# Telegraph-noise amplitude in a floating-gate cell: the uniform-channel result

One oxide trap captures an electron, releases it, and captures another. Each capture moves the control-gate threshold up by the same step, and each release moves it back down. This guide derives the height of that step for an n-channel cell. At each **Predict** mark, cover the text below it and answer before reading on.

The result to be derived is

$$\Delta V_T=\frac{q}{g\,C_{ox}WL}\left[1-(1-k)\frac{x}{t}\right].$$

Here $q>0$ is the elementary charge, $x$ is the distance of the trap from the channel, $t$ is the tunnel-oxide thickness, and $W$ and $L$ are the channel width and length. $C_{ox}$ is the tunnel-oxide capacitance per unit area. The two ratios $g$ and $k$ are the shares of the control gate and of the channel in the total capacitance of the floating gate. For a trap at the channel interface, $x=0$ and the bracket equals 1.

## 1. Conventions and premises

The coordinate $y$ runs from $y=0$ at the channel interface to $y=t$ at the lower face of the floating gate. The trap sits at $y=x$. The channel area is $A=WL$, the oxide permittivity is $\varepsilon$, and

$$C_{ox}=\frac{\varepsilon}{t},\qquad C_{ch}=C_{ox}A=\frac{\varepsilon A}{t}.$$

The symbol $\Delta$ means "trap occupied minus trap empty", with the cell at threshold in both states. The derivation uses six premises.

1. **One trap.** The two states differ by one electron in the oxide, so the oxide charge differs by $-q$. All other oxide charge is the same in both states.
2. **A uniform slab.** The tunnel oxide over the channel is a prism of area $A$ and thickness $t$ with uniform $\varepsilon$. No displacement flux crosses its side faces.
3. **A uniform channel.** The semiconductor is described by its area-mean surface potential $\psi$ and its total charge $Q_S$. They are linked by one function $Q_S(\psi)$, which does not depend on the state of the trap. All displacement flux leaving the semiconductor charge $Q_S$ enters the slab.
4. **Threshold.** The threshold $V_T$ is the control-gate voltage at which $\psi$ reaches a fixed value $\psi_T$.
5. **An isolated floating gate.** The floating gate is a conductor, and its total charge $Q_F$ is the same in both states.
6. **Fixed surroundings.** Apart from the slab, the floating gate couples to the control gate through a capacitance $C_C$ and to all other conductors through a total capacitance $C_P$. Those other conductors keep their potentials.

A trap "at the interface" means the limit $x\to0$ from the oxide side. Its charge is counted as oxide charge and is not part of $Q_S$.

**Predict.** Two charges appear in the premises: $Q_S$ and $Q_F$. Which one stays the same because nothing can flow, and which one because of the definition of threshold?

The floating gate is isolated, so $\Delta Q_F=0$ by charge conservation. The semiconductor can exchange charge with its terminals, so conservation does not fix $Q_S$. The threshold condition does: $\psi=\psi_T$ in both states, and $Q_S$ is a function of $\psi$ alone. Therefore

$$\Delta\psi=0,\qquad \Delta Q_S=0,\qquad \Delta Q_F=0. \tag{1}$$

The rest of the derivation turns these three statements into a voltage.

## 2. From a point electron to a one-dimensional problem

The electron is a point charge at $(X_0,x,Z_0)$, where $X$ runs across the width and $Z$ along the length. Let $w(X,y,Z)$ be the potential in the oxide with the trap occupied minus the potential with it empty. Poisson's equation is linear, so the charge common to both states cancels:

$$\varepsilon\left(\frac{\partial^2 w}{\partial X^2}+\frac{\partial^2 w}{\partial y^2}+\frac{\partial^2 w}{\partial Z^2}\right)=+q\,\delta(X-X_0)\,\delta(y-x)\,\delta(Z-Z_0).$$

The right side is positive because Poisson's equation has $-\rho$ on that side, and the added charge is negative.

**Predict.** The premises about the channel involve area means and totals. What operation on this equation removes the lateral coordinates?

Average over the channel area. Define

$$u(y)=\frac{1}{WL}\int_0^W\! dX\int_0^L\! dZ\; w(X,y,Z).$$

The first lateral term integrates to a difference of edge slopes:

$$\int_0^W\frac{\partial^2 w}{\partial X^2}\,dX=\left.\frac{\partial w}{\partial X}\right|_{X=W}-\left.\frac{\partial w}{\partial X}\right|_{X=0}=0.$$

Both slopes vanish because no flux crosses the side faces. The $Z$ term vanishes in the same way. The two lateral delta functions integrate to 1, which leaves

$$\varepsilon\,\frac{d^2u}{dy^2}=\frac{q}{A}\,\delta(y-x). \tag{2}$$

The position $(X_0,Z_0)$ has dropped out. Under these premises the electron acts on the mean potential like a sheet of charge density $-q/A$ at depth $x$, wherever it sits above the channel.

## 3. The field on each side of the trap

Away from $y=x$, equation (2) says that $u$ has constant slope. Integrating (2) across the trap gives the change of slope:

$$u'(x^+)-u'(x^-)=\frac{q}{\varepsilon A}. \tag{3}$$

One more condition is needed to fix the slopes themselves.

**Predict.** What is the slope between the channel and the trap?

Apply Gauss's law to the semiconductor. The flux that its charge sends into the oxide is $\varepsilon A$ times the mean field at $y=0$, and the field is minus the slope of the potential. In terms of differences,

$$\Delta Q_S=-\varepsilon A\,u'(0).$$

Since $\Delta Q_S=0$ from (1), $u'(0)=0$. The slope is constant up to the trap, so it is zero throughout $0<y<x$. Equation (3) then gives

$$u'(y)=\begin{cases}0, & 0<y<x,\\[2pt] \dfrac{q}{\varepsilon A}, & x<y<t.\end{cases} \tag{4}$$

At threshold, the mean field between channel and trap is the same whether the trap is full or empty. The whole change of field lies between the trap and the floating gate.

## 4. The shift of the floating-gate potential

The lower boundary value is $u(0)=\Delta\psi=0$. The upper one is $u(t)=\Delta V_F$, because the floating gate is a conductor with a single potential $V_F$. Constant contact potentials cancel in the difference.

**Predict.** Use (4) to find $\Delta V_F$. Over which part of the oxide does the integral receive a contribution?

The part between the trap and the floating gate contributes:

$$\Delta V_F=\int_0^t u'(y)\,dy=\int_x^t\frac{q}{\varepsilon A}\,dy=\frac{q\,(t-x)}{\varepsilon A}=\frac{q}{C_{ch}}\left(1-\frac{x}{t}\right). \tag{5}$$

This is the extra floating-gate potential needed to bring the channel back to threshold. It is positive, since an electron in the oxide opposes inversion of an n-channel surface. It falls linearly to zero as the trap approaches the floating gate.

The threshold is defined at the control gate, so one more step is needed. It must account for the charge on every face of the floating gate.

## 5. Charge balance on the floating gate

The charge of the floating gate is the sum of three parts. One faces the tunnel oxide, one the control gate, and one the remaining conductors:

$$Q_F=Q_{low}+C_C(V_F-V_C)+\sum_i C_i(V_F-V_i),\qquad \sum_i C_i=C_P. \tag{6}$$

Here $V_C$ is the control-gate voltage and the $V_i$ are the fixed potentials of the other conductors.

**Predict.** By how much does the charge $Q_{low}$ on the lower face change when the trap is filled and threshold is restored? Does the answer depend on $x$?

The outward normal of the lower face points toward the channel, along $-y$. The surface charge is the displacement along that normal, which gives $Q_{low}=\varepsilon A$ times the mean slope of the potential at $y=t$. With (4),

$$\Delta Q_{low}=\varepsilon A\,u'(t)=+q. \tag{7}$$

The answer does not depend on $x$. The semiconductor charge is unchanged, so it holds no image of the trapped electron at the restored threshold. The full image charge $+q$ sits on the lower face of the floating gate.

Now take the difference of (6) between the two states. The left side is zero by (1), the $V_i$ are fixed, and $\Delta V_C=\Delta V_T$ because both states are at threshold:

$$0=q+C_C(\Delta V_F-\Delta V_T)+C_P\,\Delta V_F.$$

Solving for the threshold shift gives

$$\Delta V_T=\frac{q}{C_C}+\frac{C_C+C_P}{C_C}\,\Delta V_F. \tag{8}$$

The first term supplies the image charge on the lower face. The second term raises the potential of the floating gate against its other capacitances.

## 6. Writing the result with coupling ratios

Define the total capacitance and the two ratios

$$C_T=C_C+C_P+C_{ch},\qquad g=\frac{C_C}{C_T},\qquad k=\frac{C_{ch}}{C_T}.$$

The ratio $g$ has a direct meaning in an auxiliary electrostatic problem. Replace the semiconductor by a conducting electrode at $y=0$, whose potential is held fixed and whose charge is free to change. With the trap state and $Q_F$ also held fixed, a change $dV_F$ alters the lower-face charge by $C_{ch}\,dV_F$. Equation (6) then gives $C_T\,dV_F=C_C\,dV_C$, so $dV_F/dV_C=g$. This is the control-gate coupling ratio with a fixed-potential electrode in place of the semiconductor.

**Predict.** Express the two coefficients in (8) through $g$, $k$ and $C_{ch}$.

From the definitions, $C_C=gC_T$ and $C_T=C_{ch}/k$, so

$$\frac{q}{C_C}=\frac{q\,k}{g\,C_{ch}},\qquad \frac{C_C+C_P}{C_C}=\frac{C_T-C_{ch}}{C_C}=\frac{1-k}{g}.$$

Insert these and (5) into (8):

$$\Delta V_T=\frac{q}{g\,C_{ch}}\left[k+(1-k)\left(1-\frac{x}{t}\right)\right].$$

The constant terms in the bracket add up to $k+(1-k)=1$. With $C_{ch}=C_{ox}WL$, the result is

$$\boxed{\;\Delta V_T=\frac{q}{g\,C_{ox}WL}\left[1-(1-k)\frac{x}{t}\right]\;} \tag{9}$$

If the floating gate couples to nothing but the channel and the control gate, then $C_P=0$ and $k=1-g$. The bracket becomes $1-g\,x/t$.

## 7. Test the two ends of the oxide

**Predict.** Move the trap all the way to the floating gate, $x\to t$. Should the threshold shift vanish?

Equation (9) gives

$$\Delta V_T(x\to t)=\frac{q\,k}{g\,C_{ch}}=\frac{q}{C_C},$$

which is not zero. To check this independently, place the electron on the floating gate itself, so that $\Delta Q_F=-q$ and the oxide charge is unchanged. The threshold condition then makes $u=0$ throughout the tunnel oxide. Hence $\Delta V_F=0$ and $\Delta Q_{low}=0$, and (6) reduces to $-q=-C_C\,\Delta V_T$. The shift is again $q/C_C$. A trap at the upper face of the oxide therefore has the same effect as one more stored electron.

At the other end, $x\to0$, the bracket is 1:

$$\Delta V_T(x\to 0)=\frac{q}{g\,C_{ox}WL}=\frac{q\,t}{g\,\varepsilon WL}. \tag{10}$$

Since $C_C>0$, the ratio $k$ is less than 1, and (9) decreases steadily with $x$. Within this model the interface trap gives the largest step, and a trap at the floating gate gives the fraction $k$ of it.

## 8. A second route: count the image charge

The bracket in (9) has an electrostatic meaning, which the auxiliary problem of section 6 brings out. The electrode at $y=0$ is held at the potential $\psi_T$, and its charge is not tied to the function $Q_S(\psi)$. Start with the trap empty and $V_C$ at threshold, so that the electrode carries the charge $Q_S(\psi_T)$. First fill the trap with $V_C$ held fixed, and find the charge induced on the electrode. Then move $V_C$ until that induced charge is cancelled. The electrode then again has the potential and the charge of the semiconductor at threshold, so the total change of $V_C$ is $\Delta V_T$. The oxide and the capacitances respond linearly, so the two steps can be added.

**Predict.** In the first step, does the floating-gate potential rise or fall?

Let $v$ be its change and $s$ the slope of $u$ between electrode and trap. The slope above the trap is $s+q/(\varepsilon A)$, so

$$v=st+\frac{q(t-x)}{\varepsilon A}\quad\Longrightarrow\quad \varepsilon A\,s=C_{ch}v-q\left(1-\frac{x}{t}\right).$$

The charge on the lower face changes by

$$\varepsilon A\,s+q=C_{ch}v+q\,\frac{x}{t}.$$

With $V_C$ fixed, the balance (6) becomes

$$0=C_{ch}v+q\,\frac{x}{t}+(C_C+C_P)v=C_Tv+q\,\frac{x}{t},$$

so $v=-qx/(tC_T)$. The potential falls for any $x>0$. The charge induced on the electrode is

$$-\varepsilon A\,s=q\left(1-\frac{x}{t}\right)-C_{ch}v=q\left[1-(1-k)\frac{x}{t}\right]. \tag{11}$$

The bracket is thus the share of the electron's image charge that appears on a fixed-potential electrode in place of the semiconductor. It has two parts. The share $1-x/t$ is induced directly. The share $k\,x/t$ arrives through the floating gate, whose potential is lowered by the electron.

In the second step, raising the control gate by $\Delta V_T$ raises the floating gate by $g\,\Delta V_T$. This changes the electrode charge by $-C_{ch}\,g\,\Delta V_T$. Setting the total to zero gives

$$q\left[1-(1-k)\frac{x}{t}\right]-g\,C_{ch}\,\Delta V_T=0,$$

which is (9) again.

## 9. From the step to the noise signal

Let $n=1$ when the trap is occupied and $n=0$ when it is empty. The threshold at any moment is

$$V_T=V_{T0}+n\,\Delta V_T,$$

where $V_{T0}$ is the empty-trap value. The amplitude $\Delta V_T$ is therefore the peak-to-peak height of the signal.

**Predict.** Does the root-mean-square value depend on how long the trap stays filled?

Let $p$ be the fraction of time for which the trap is occupied. The mean of $n$ is $p$. Since $n^2=n$, the mean of $n^2$ is also $p$, and the variance of $n$ is $p-p^2$. Hence

$$\sigma_V=\Delta V_T\sqrt{p(1-p)}. \tag{12}$$

The rms value does depend on the occupancy, while the step height does not. The derivative of $p(1-p)$ is $1-2p$, so the maximum lies at $p=1/2$, where $\sigma_V=\Delta V_T/2$.

**Predict.** Double both $W$ and $L$ while keeping $t$, $\varepsilon$ and $g$. What happens to the step of an interface trap?

By (10) the step is inversely proportional to $WL$, so it falls to one quarter. Doubling $t$ at fixed $W$, $L$, $\varepsilon$ and $g$ doubles it.

## 10. Numerical illustration: an interface trap in a NOR cell

Take a model NOR cell with a channel width of 90 nm. The other parameters are assumed: a channel length of 150 nm, a tunnel oxide 9 nm thick with relative permittivity 3.9, and a control-gate coupling ratio $g$ of 0.6. The trap lies at the interface, so $x=0$ and the value of $k$ is not needed.

**Predict.** Which voltage comes first in the calculation, and what must it be divided by?

Start with the floating-gate shift from (5) at $x=0$:

$$\Delta V_F=\frac{q\,t}{\varepsilon WL}.$$

Its value is 3.09 mV. At the interface, (10) gives $\Delta V_T=\Delta V_F/g$, so the telegraph-noise amplitude at the control gate is

$\Delta V_T=$ **5.16 mV**, peak to peak.

If the trap is occupied half of the time, (12) gives an rms value of 2.58 mV. These are values for the model cell with the assumed parameters.

The trap depth $x/t$ runs from the channel interface to the floating gate in the plot of $\Delta V_T$ for three coupling ratios $g$, with $C_P=0$ and the channel width of 90 nm, channel length of 150 nm, oxide thickness of 9 nm and relative permittivity of 3.9 held fixed. The step is largest at the interface and falls linearly, by the same 3.09 mV for each $g$, to a value above zero at the floating gate. A larger $g$ lowers the whole line.

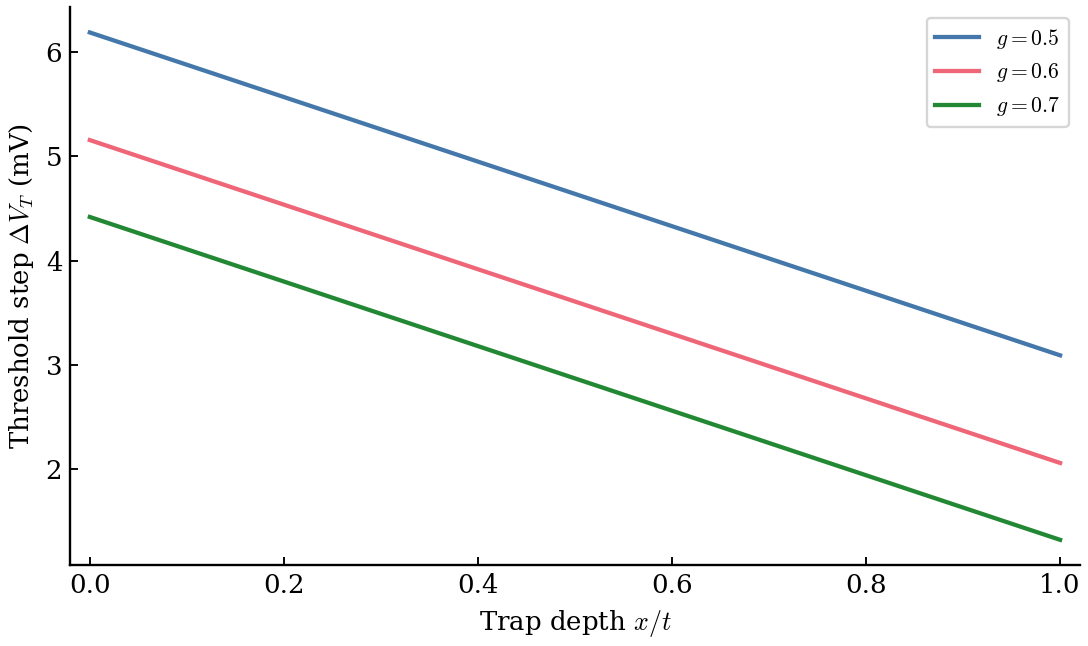

